FIRST-ORDER SHE EQUATION IN TOTAL ENERGY

Result. For steady electron transport in a static potential and a spherical band, the two-term spherical harmonics expansion (SHE) gives

  ∇·[ (g v² τ/3) ∇f₀(r,H) ] + g S₀[f₀] = 0,

where ∇ acts at fixed total energy H. Free streaming contains no energy derivative; different H are coupled by scattering alone.

1. Premises and conventions

(a) The elementary charge is q > 0. An electron has potential energy U(r) = −qφ(r), static in time. The force is K = −∇U. There is no magnetic field.

(b) The band energy ε(k) depends on k = |k| alone, increases strictly with k, and is the same function at every r. With n = k/|k|, the velocity is v n, where v = (1/ħ) dε/dk.

(c) The density of states g is per volume, per energy and for one spin. From ∫d³k/(2π)³ = ∫dk k²/(2π²) ⟨·⟩,

  g = k²/(2π²ħv),

where ⟨·⟩ is the mean over directions n.

(d) The gas is nondegenerate, and transition rates depend on the initial and final energies, not on directions:

  C[f](k) = ∫d³k′/(2π)³ [ W(ε′,ε) f(k′) − W(ε,ε′) f(k) ].

The first argument of W is the initial energy. W may contain delta functions, as for phonon scattering, and may depend on r.

(e) The distribution is truncated after first order:

  f = f₀ + n·F,

with f₀ and F independent of n. The Boltzmann equation is imposed in its projections ⟨·⟩ and 3⟨n ·⟩.

The steady Boltzmann equation is

  v n·∇f + (1/ħ) K·∇ₖf = C[f].   (1)

2. Streaming in the coordinates (r, H, n)

Define H = ε(k) + U(r). Since ε increases strictly with k, the pair (H, n) fixes k at each r. The left side of (1) is the rate of change of f along the trajectory dr/dt = v n, dk/dt = K/ħ. Along it:

  dH/dt = v n·∇U + (ħ v n)·(K/ħ) = v n·∇U − v n·∇U = 0,

  dn/dt = [K − n(n·K)]/(ħk).

The second line follows by differentiating k/|k|. Because dH/dt = 0, the chain rule produces no ∂/∂H. With f = f₀(r,H) + n·F(r,H), the streaming term is

  Lf = v n·∇f₀ + v Σᵢⱼ nᵢnⱼ ∂ᵢFⱼ + [K·F − (n·K)(n·F)]/(ħk).   (2)

From here on, ∇ and ∂ᵢ act at fixed H, while k, v and g are evaluated at ε = H − U(r).

3. Angular projections of streaming

The means needed are ⟨nᵢ⟩ = 0, ⟨nᵢnⱼ⟩ = δᵢⱼ/3 and ⟨nᵢnⱼnₗ⟩ = 0.

Zeroth order:

  ⟨Lf⟩ = (v/3) ∇·F + (2/(3ħk)) K·F.   (3)

First order: the last two terms of (2) are even in n, so they vanish after multiplication by n. Hence

  3⟨n Lf⟩ = v ∇f₀.   (4)

4. The force term becomes part of a divergence

Multiply (3) by g. From (c), gv = k²/(2π²ħ). At fixed H, ∇ε = −∇U = K, so ∇k = K/(ħv). Therefore

  ∇(gv) = (k/(π²ħ)) · K/(ħv) = kK/(π²ħ²v).

The coefficient of F in the force term is

  g (2/(3ħk)) K = [k²/(2π²ħv)] (2/(3ħk)) K = kK/(3π²ħ²v) = (1/3) ∇(gv).

The product rule then gives

  g⟨Lf⟩ = (1/3)[ gv ∇·F + F·∇(gv) ] = (1/3) ∇·(gvF).   (5)

5. Projections of scattering

In the gain term of (d), the mean over n′ removes n′·F. The loss term keeps all of f. Thus

  C[f] = S₀[f₀] − n·F/τ,

  1/τ(ε) = ∫dε′ g(ε′) W(ε,ε′),

  S₀[f₀](ε) = ∫dε′ g(ε′) [ W(ε′,ε) f₀(ε′) − W(ε,ε′) f₀(ε) ].   (6)

Scattering is local in r, so ε′ − ε = H′ − H and dε′ = dH′. The integral in (6) is therefore an integral over H′ at fixed r. A phonon of energy ħω couples H to H ± ħω. For elastic scattering, W ∝ δ(ε′ − ε), gain and loss cancel in S₀, but the process still contributes to 1/τ.

6. Elimination of F

The first-order projection, from (4) and (6), is

  v ∇f₀ = −F/τ,  so  F = −τv ∇f₀.   (7)

The zeroth-order projection times g, from (5) and (6), is

  (1/3) ∇·(gvF) = g S₀[f₀].

Inserting (7) and moving all terms to one side:

  ∇·[ D ∇f₀(r,H) ] + g S₀[f₀] = 0,  D = g v² τ/3.   (8)

This is the stated result, for H > U(r).

7. What the coordinate removes

With kinetic energy ε as coordinate, the gradient at fixed H is ∇ + K ∂/∂ε, where ∇ now acts at fixed ε. Equation (8) becomes

  (∇ + K ∂/∂ε)·[ D (∇ + K ∂/∂ε) f₀(r,ε) ] + g S₀[f₀] = 0.

Its streaming part contains D|K|² ∂²f₀/∂ε² and mixed derivatives. In (8) these are absorbed in the gradient at fixed H. With S₀ = 0, each H obeys its own diffusion equation in r.

Equilibrium check. Let W obey detailed balance, e^(−ε/k_BT) W(ε,ε′) = e^(−ε′/k_BT) W(ε′,ε). Then f₀ ∝ e^(−H/k_BT) gives S₀ = 0, and ∇f₀ = 0 at fixed H. Both terms of (8) vanish for any U(r).

Particle conservation. Exchanging ε and ε′ in the double integral gives ∫dH g S₀ = 0. If D∇f₀ vanishes at the band edge, integrating (8) over H gives ∇·J = 0 with the particle flux density, both spins included,

  J = 2∫dH g⟨v n f⟩ = −2∫dH D ∇f₀.

8. Illustration: silicon n⁺nn⁺ structure at 1 V

Model. The n region occupies 0 < x < L, with an assumed length L = 100 nm. The whole bias is assumed to drop linearly across it: U = −qVx/L, with energy zero at the conduction-band edge at x = 0. The band is taken as parabolic with mass m. Scattering is taken as elastic, with an assumed constant mean free path λ = vτ = 5 nm. The n⁺ contacts fix f₀ at their nondegenerate equilibrium values at T = 300 K:

  f_S = e^((μ−H)/k_BT) at x = 0,  f_D = f_S e^(−qV/k_BT) at x = L,

where μ is the source Fermi level.

Choose the slice H = 0.05 eV. The largest kinetic energy in it is H + qV = 1.05 eV. This lies below the silicon band gap of 1.12 eV (300 K; compiled value, Dahvyd Wing 2021). Creating an electron–hole pair costs at least the gap, so energy conservation forbids impact ionisation by electrons in this slice.

Equation for the slice. Here S₀ = 0 and

  D = gvλ/3 = k²λ/(6π²ħ) = mλε/(3π²ħ³),  ε = H + qVx/L.

Equation (8) reduces to d/dx[ε df₀/dx] = 0. Hence df₀/dx ∝ 1/ε. Integrating and fitting both contact values:

  f₀(x) = f_S − (f_S − f_D) ln(1 + qVx/(LH)) / ln(1 + qV/H).

At the midpoint x = L/2,

  f₀/f_S = 0.212.

This is less than one half: D grows with ε towards the drain, so the steeper part of the drop in f₀ lies on the source side.

The ratio f₀/f_S is plotted against x/L for the slice H = 0.05 eV at a bias of 1 V and T = 300 K, together with the straight line that a constant D would give between the same contact values. The model curve falls steeply near the source and flattens towards the drain, so it lies below the straight line everywhere between the contacts.

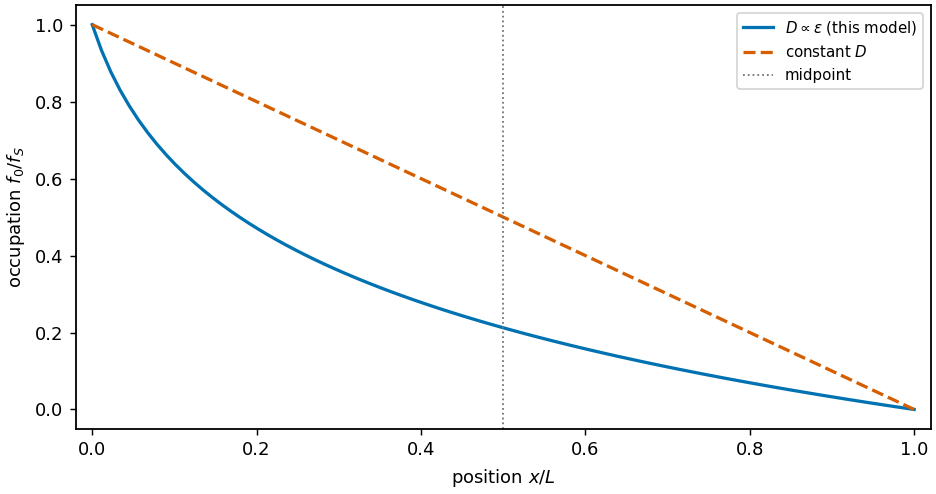

Positivity at the midpoint. From (7), |F| = λ|df₀/dx|, so

  |F|/f₀ = (λ/f₀)(f_S − f_D) qV / [ L (H + qV/2) ln(1 + qV/H) ] = 0.141.

The ratio is below 1, so f = f₀ + n·F is positive in every direction there. At x = L, where f₀ = f_D, the same model gives |F| > f₀. The truncated f is then negative for some directions, so the fixed-f₀ drain condition is incompatible with a positive two-term distribution at that end.

For this model slice, the midpoint occupation is 21.2 % of its source value.